Appendix. Grain-boundary enrichment and solid solubility: a model of Bi in Cu

PROBLEM

A model alloy of Bi in Cu is held at T = 900 K. The atomic fraction of Bi in the grains is x = 10⁻⁵. The grain boundaries contain a fixed number of equivalent segregation sites. Each site holds one atom, Bi or Cu, and atoms on different sites do not interact. The fraction of these sites held by Bi is θ.

The model has two assumed molar free energies:

• ΔG_sol = 75 kJ/mol, for dissolving pure Bi in Cu at infinite dilution, without the mixing term RT ln x;
• ΔG′ = −6 kJ/mol, for moving Bi from pure Bi to a boundary site while the displaced Cu joins pure Cu, without the mixing terms.

In the grains, Bi obeys Henry's law and Cu obeys Raoult's law up to the solubility limit x₀. At that limit the alloy coexists with pure Bi. The gas constant is R = 8.314 J/(mol K).

Find:
(a) the solubility x₀;
(b) the dilute enrichment ratio β₀, defined as the limit of θ/x for x → 0;
(c) θ at the stated x, at saturation, and the value of x at which θ = 1/2;
(d) the slope of log β₀ against log x₀, first for different solutes at one temperature and a common ΔG′, then for this alloy when T varies and both free energies stay constant.

SOLUTION

1. Solubility

Let g_Bi and g_Cu be the molar free energies of the pure phases. The chemical potentials in the grains are

μ_Bi = g_Bi + ΔG_sol + RT ln x
μ_Cu = g_Cu + RT ln(1 − x).

At saturation μ_Bi = g_Bi, so

x₀ = exp(−ΔG_sol/RT).   (1)

2. Occupation of the boundary

Let Δ_b be the free energy of a boundary site with Bi minus that of the site with Cu, per mole and without mixing terms. Per mole of sites, the part of the boundary free energy that depends on θ is

G_b = θΔ_b + RT[θ ln θ + (1 − θ) ln(1 − θ)].

A Bi atom that enters the boundary sends a Cu atom into the grain. Equilibrium therefore requires dG_b/dθ = μ_Bi − μ_Cu, or

Δ_b + RT ln[θ/(1 − θ)] = g_Bi − g_Cu + ΔG_sol + RT ln[x/(1 − x)].

By definition ΔG′ = Δ_b − (g_Bi − g_Cu). With the segregation free energy ΔG_seg = ΔG′ − ΔG_sol this becomes

θ/(1 − θ) = [x/(1 − x)] exp(−ΔG_seg/RT).   (2)

Replacing x/(1 − x) by x lowers the right-hand side by the fraction x, here 10⁻⁵. Equation (1) gives exp(ΔG_sol/RT) = 1/x₀, and hence the Seah–Hondros relation in its truncated BET form:

θ/(1 − θ) = (x/x₀) exp(−ΔG′/RT).   (3)

For x → 0 the left-hand side tends to θ, so

β₀ = exp(−ΔG′/RT)/x₀.   (4)

Solving (3) for θ gives

θ = β₀x/(1 + β₀x).   (5)

3. Numbers for (a) and (b)

RT = 8.314 J/(mol K) × 900 K = 7.483 kJ/mol.

(a) ΔG_sol/RT = (75 kJ/mol)/(7.483 kJ/mol) = 10.02, so x₀ = 4.44 × 10⁻⁵. The stated x lies below this limit, so the alloy is a single phase.

(b) −ΔG′/RT = 0.802, so exp(−ΔG′/RT) = 2.23 and β₀ = 2.23/(4.44 × 10⁻⁵) = 5.02 × 10⁴.

4. Numbers for (c)

At the stated composition β₀x = 0.502, and (5) gives θ = 0.334. The actual ratio θ/x is 3.34 × 10⁴, smaller than β₀ by the factor 1 + β₀x = 1.50, because part of the sites is already filled.

At saturation x = x₀, and (3) reduces to θ/(1 − θ) = exp(−ΔG′/RT). The solubility cancels, and θ = 0.690.

Half of the sites are filled when β₀x = 1, that is, at x = 1/β₀ = 1.99 × 10⁻⁵. This lies below x₀ because ΔG′ is negative.

The Bi fraction x in the grains is varied up to just below x₀ in the plot of θ from (5) and its dilute limit β₀x, with T = 900 K, ΔG_sol = 75 kJ/mol and ΔG′ = −6 kJ/mol held fixed. The two curves merge at small x and separate as the sites fill: at x = 1/β₀ the dilute limit already gives 1, twice the actual θ. Towards the solubility limit θ approaches its saturation value 0.690, while β₀x rises above 1.

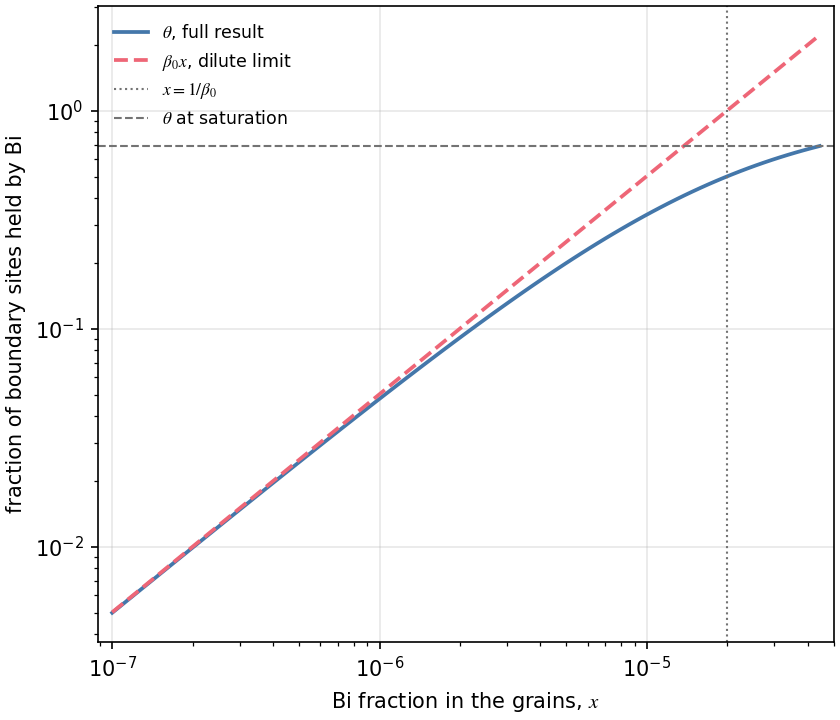

5. Slopes for (d)

The logarithm of (4) is

ln β₀ = −ln x₀ − ΔG′/RT.   (6)

For different solutes at one T with a common ΔG′, the last term is constant and the slope is −1. A second model solute with ten times the solubility then has β₀ = 5020, one tenth of the value in (b).

When T varies for one alloy with constant free energies, (1) gives 1/RT = −ln x₀/ΔG_sol. Inserting this in (6) yields

ln β₀ = −(1 − ΔG′/ΔG_sol) ln x₀.

The slope is now −(1 − ΔG′/ΔG_sol) = −1.08. A slope of −1 on this second path would require ΔG′ = 0.

RESULTS FOR THE MODEL ALLOY

(a) x₀ = 4.44 × 10⁻⁵
(b) β₀ = 5.02 × 10⁴
(c) θ = 0.334 at x = 10⁻⁵; θ = 0.690 at saturation; θ = 1/2 at x = 1.99 × 10⁻⁵
(d) slope −1 at fixed T and common ΔG′; slope −1.08 when T varies at constant free energies